\section*{Where does the reciprocity of a wall scattering kernel come from?}

I am modelling nitrogen in a wafer load lock whose walls are oxidised stainless steel, with gas and walls at 300 K. Wall collisions follow Maxwell's kernel: a fraction $\alpha$ of the molecules, assumed to be 0.9, leaves diffusely at the wall temperature, and the rest is reflected specularly. My notes say that a kernel $R$ must satisfy
\begin{equation}
|\mathbf v'\cdot\mathbf n|\,f_0(\mathbf v')\,R(\mathbf v'\to\mathbf v)
=|\mathbf v\cdot\mathbf n|\,f_0(\mathbf v)\,R(-\mathbf v\to-\mathbf v'),
\label{eq:rec}
\end{equation}
where $f_0$ is the Maxwellian at the wall temperature. Why should this hold when the wall atoms move and exchange energy with the molecule? Why are the velocities on the right reversed? And in my model a molecule arriving faster than 600 m/s is more likely to leave slower than that than a slow one is to leave faster. How can this agree with reciprocity?

\section*{Answer}

Reciprocity equates the \emph{rates} of a scattering event and of its time-reversed partner in equilibrium. The two probabilities may differ, because the two kinds of incident molecule arrive at different rates. The relation follows from Liouville's theorem, energy conservation and time reversal, applied to molecule and wall together.

\subsection*{Conventions and premises}

The unit normal $\mathbf n$ points from the wall into the gas, and $v_n=\mathbf v\cdot\mathbf n$. Incident velocities $\mathbf v'$ have $v'_n<0$, and reflected velocities $\mathbf v$ have $v_n>0$. The kernel is a probability density: $R(\mathbf v'\to\mathbf v)\,d^3v$ is the probability that a molecule arriving with $\mathbf v'$ leaves with a velocity in $d^3v$. With $m$ the molecular mass and $T_w$ the wall temperature,
\begin{equation}
f_0(\mathbf v)=\left(\frac{m}{2\pi k_BT_w}\right)^{3/2}
\exp\left(-\frac{mv^2}{2k_BT_w}\right).
\end{equation}

The premises are these.
\begin{enumerate}
\item Molecule and wall form a classical Hamiltonian system whose Hamiltonian $H$ does not depend on time and is unchanged when all momenta are reversed.
\item Each molecule meets the wall singly. The interaction vanishes on and above a plane $z=0$, with $z$ measured along $\mathbf n$.
\item A molecule that crosses this plane inward comes out again after a finite time, so that
\begin{equation}
\int_{v_n>0}R(\mathbf v'\to\mathbf v)\,d^3v=1 .
\label{eq:norm}
\end{equation}
\item At each arrival the wall is in canonical equilibrium at $T_w$, uncorrelated with the molecule. The internal state of the molecule, such as the rotation of N$_2$, is also canonically distributed at $T_w$.
\item The wall is laterally periodic, and the points of arrival are spread uniformly over its period cell. The incident flux is steady.
\end{enumerate}
The kernel is thus averaged over wall states, initial internal states and points of arrival, and summed over all final states other than the velocity.

\subsection*{Step 1: the scattering map conserves flux}

Let $\mathbf r$ be the lateral position, $\xi$ the internal canonical variables of the molecule and $\Gamma$ those of the wall. A crossing of the plane is then a point $x=(\mathbf r,\mathbf v,\xi,\Gamma)$. The dynamics carries each inward crossing $x$ to the next outward crossing $y=S(x)$, after a time $\tau(x)$.

Label the points of a trajectory by $(s,x)$, where $s$ is the time since the inward crossing. At that crossing $dz=v'_n\,ds$, so the phase-space volume element is $|v'_n|\,ds\,dx$, apart from the constant factor $m^3$ that converts velocities into momenta. The flow shifts $s$ and leaves $x$ alone. By Liouville's theorem it preserves volume, so the density $|v'_n|$ stays the same along the whole trajectory.

At the outward crossing the same points can be labelled by $(\bar s,y)$ with $\bar s=s-\tau(x)$, and the volume element is $|v_n|\,d\bar s\,dy$. Since $\bar s$ differs from $s$ by a function of $x$ alone, the Jacobian of $(s,x)\to(\bar s,y)$ has the same magnitude as that of $x\to y$. Equating the two volume elements gives
\begin{equation}
|v'_n|\,dx=|v_n|\,dy .
\end{equation}
Energy conservation gives $H(x)=H(y)$. The map $S$ therefore preserves the equilibrium flux measure
\begin{equation}
d\mu=|v_n|\,e^{-H/k_BT_w}\,d^2r\,d^3v\,d\xi\,d\Gamma .
\label{eq:mu}
\end{equation}

\subsection*{Step 2: time reversal pairs the events}

Let $\Theta$ reverse all momenta and leave all positions alone. It preserves $\mu$, because $|v_n|$, $H$ and the volume element are unchanged. It also turns a trajectory into another permitted trajectory, run backwards. If $S$ takes $x$ to $y$, it therefore takes $\Theta y$ to $\Theta x$:
\begin{equation}
S(\Theta S(x))=\Theta x .
\label{eq:theta}
\end{equation}
This is the origin of the reversed velocities. The outgoing velocity $\mathbf v$ points away from the wall, so the partner event must start with $-\mathbf v$, which points towards it.

Now take a set $A$ of incident velocities and a set $B$ of reflected ones. Let $X$ contain all inward crossings with velocity in $A$ whose outward crossing has velocity in $B$. By \eqref{eq:theta}, $\Theta S(X)$ contains precisely the inward crossings with velocity in $-B$ that leave with velocity in $-A$. Both $S$ and $\Theta$ preserve $\mu$, hence
\begin{equation}
\mu(X)=\mu(\Theta S(X)).
\label{eq:sets}
\end{equation}

\subsection*{Step 3: reading off the kernel}

On the plane the interaction vanishes, so $H$ is the sum of $mv^2/2$, an internal energy and a wall energy. The Boltzmann factor in \eqref{eq:mu} splits accordingly. Integrating over $\mathbf r$, $\xi$ and $\Gamma$ performs the averages that define $R$ and leaves a constant $C$:
\begin{equation}
\mu(X)=C\int_A d^3v'\int_B d^3v\,|v'_n|f_0(\mathbf v')R(\mathbf v'\to\mathbf v).
\end{equation}
The reversed set has the same constant. Writing its incident velocity as $-\mathbf v$ and its reflected velocity as $-\mathbf v'$, one finds
\begin{equation}
\mu(\Theta S(X))=C\int_A d^3v'\int_B d^3v\,|v_n|f_0(\mathbf v)R(-\mathbf v\to-\mathbf v').
\end{equation}
By \eqref{eq:sets} the integrals agree for every choice of $A$ and $B$, so the integrands agree. That is \eqref{eq:rec}, understood as an equality of distributions where $R$ contains delta functions. Energy exchange with the wall is fully included: the wall variables are part of $x$, and the canonical weight accounts for them.

\subsection*{Step 4: the wall Maxwellian is invariant}

Let the incident molecules have the distribution $f_0$. Integrate \eqref{eq:rec} over $\mathbf v'$:
\begin{align}
\int_{v'_n<0}|v'_n|f_0(\mathbf v')R(\mathbf v'\to\mathbf v)\,d^3v'
&=|v_n|f_0(\mathbf v)\int_{v'_n<0}R(-\mathbf v\to-\mathbf v')\,d^3v' \nonumber\\
&=|v_n|f_0(\mathbf v).
\label{eq:inv}
\end{align}
The last step is \eqref{eq:norm} for the incident velocity $-\mathbf v$, since $-\mathbf v'$ runs over all reflected velocities. The left side is the reflected flux density in velocity space, so the reflected molecules again have the distribution $f_0$.

The cosine law follows. Let $\theta$ be the angle between $\mathbf v$ and $\mathbf n$. The total one-way flux per unit density is
\begin{equation}
J_0=\int_{v_n>0}v_nf_0\,d^3v=\sqrt{\frac{k_BT_w}{2\pi m}},
\end{equation}
and the share of the reflected flux per unit solid angle is
\begin{equation}
\frac{1}{J_0}\int_0^\infty v\cos\theta\,f_0(v)\,v^2\,dv=\frac{\cos\theta}{\pi}.
\end{equation}
In equilibrium this holds for every kernel that obeys \eqref{eq:rec} and \eqref{eq:norm}, including the specular one.

\subsection*{Step 5: the three kernels}

\textbf{Specular.} Let $P\mathbf v=\mathbf v-2\mathbf n(\mathbf n\cdot\mathbf v)$ and $R_s(\mathbf v'\to\mathbf v)=\delta(\mathbf v-P\mathbf v')$. Since $P^2=1$ and $|\det P|=1$,
\begin{equation}
R_s(-\mathbf v\to-\mathbf v')=\delta(-\mathbf v'+P\mathbf v)=\delta(\mathbf v-P\mathbf v').
\end{equation}
Where the delta function is nonzero, $|v_n|=|v'_n|$ and the speeds are equal. The prefactors in \eqref{eq:rec} therefore agree too.

\textbf{Diffuse.} Here the reflected velocity does not depend on the incident one:
\begin{equation}
R_d(\mathbf v'\to\mathbf v)=\frac{|v_n|f_0(\mathbf v)}{J_0}
=\frac{m^2|v_n|}{2\pi(k_BT_w)^2}\exp\left(-\frac{mv^2}{2k_BT_w}\right).
\end{equation}
Both sides of \eqref{eq:rec} become $|v'_n|f_0(\mathbf v')\,|v_n|f_0(\mathbf v)/J_0$.

\textbf{Maxwell.} The kernel
\begin{equation}
R=(1-\alpha)R_s+\alpha R_d,\qquad 0\le\alpha\le1,
\end{equation}
with constant $\alpha$ obeys \eqref{eq:rec} because that relation is linear in $R$. It is normalised because both parts are.

\subsection*{Numbers for your load lock}

Take N$_2$ with $m$ = 28.01 amu at a pressure $p$ of 1 Pa, with gas and wall at $T_w$ = 300 K. Call a molecule fast if its speed exceeds $v_c$ = 600 m/s, and slow otherwise. Reversing a velocity does not change its class. Integrated over slow incident and fast reflected velocities, \eqref{eq:rec} thus says that slow-to-fast and fast-to-slow events occur at equal rates.

The fast share $q$ of a Maxwellian flux follows by integrating $R_d$ over the directions and over $v>v_c$, with $w=mv^2/(2k_BT_w)$:
\begin{equation}
q=\int_u^\infty w\,e^{-w}\,dw=(1+u)e^{-u},\qquad
u=\frac{mv_c^2}{2k_BT_w}.
\end{equation}
Here $u$ = 2.02 and $q$ = 0.400. The incident flux has the same fast share, since it is Maxwellian at the same temperature.

Specular reflection keeps the speed, so the diffuse part alone changes the class. In the model with your assumed $\alpha$ the probabilities are
\begin{equation}
W_{\mathrm{slow\to fast}}=\alpha q,\qquad
W_{\mathrm{fast\to slow}}=\alpha(1-q),
\end{equation}
that is, 0.360 and 0.540. They differ, as you noticed.

With number density $p/(k_BT_w)$, the incident flux is
\begin{equation}
\Phi=\frac{p}{k_BT_w}\,J_0=\frac{p}{\sqrt{2\pi mk_BT_w}},
\end{equation}
or 2.87 × 10²² m$^{-2}$\,s$^{-1}$. Slow molecules supply the part $(1-q)\Phi$ and fast ones the part $q\Phi$. The two rates are therefore
\begin{equation}
(1-q)\Phi\cdot\alpha q=q\Phi\cdot\alpha(1-q).
\end{equation}
Each equals 6.21 × 10²¹ m$^{-2}$\,s$^{-1}$. The larger probability of slowing down is balanced by the smaller number of fast arrivals, and the speed distribution of the gas stays as it was.

The dividing speed $v_c$ is varied in the figure, which shows both probabilities and the common rate divided by $\Phi$ for N$_2$ at $T_w$ = 300 K with $\alpha$ = 0.9. As $v_c$ rises, slow-to-fast events become less probable per arrival and fast-to-slow events more probable, while a single curve gives the rate in either direction. The two probabilities cross where half of the arriving molecules are fast, and there the common rate is largest.

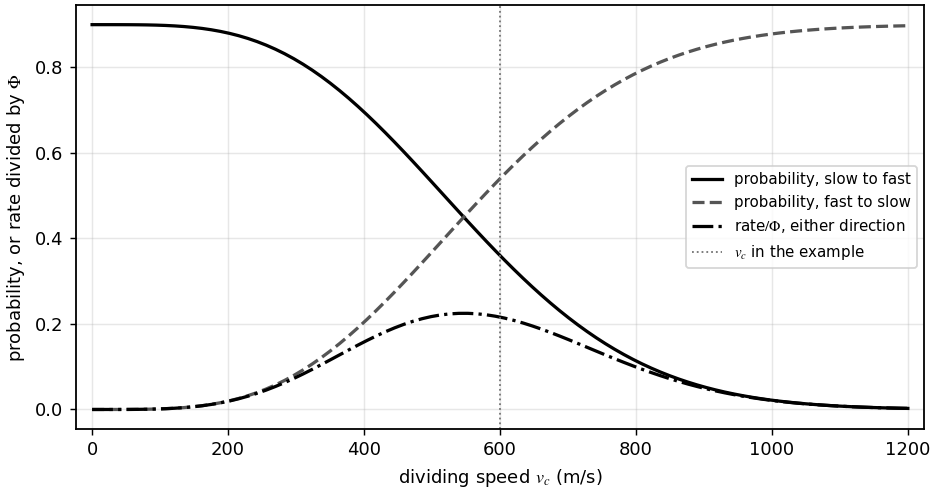

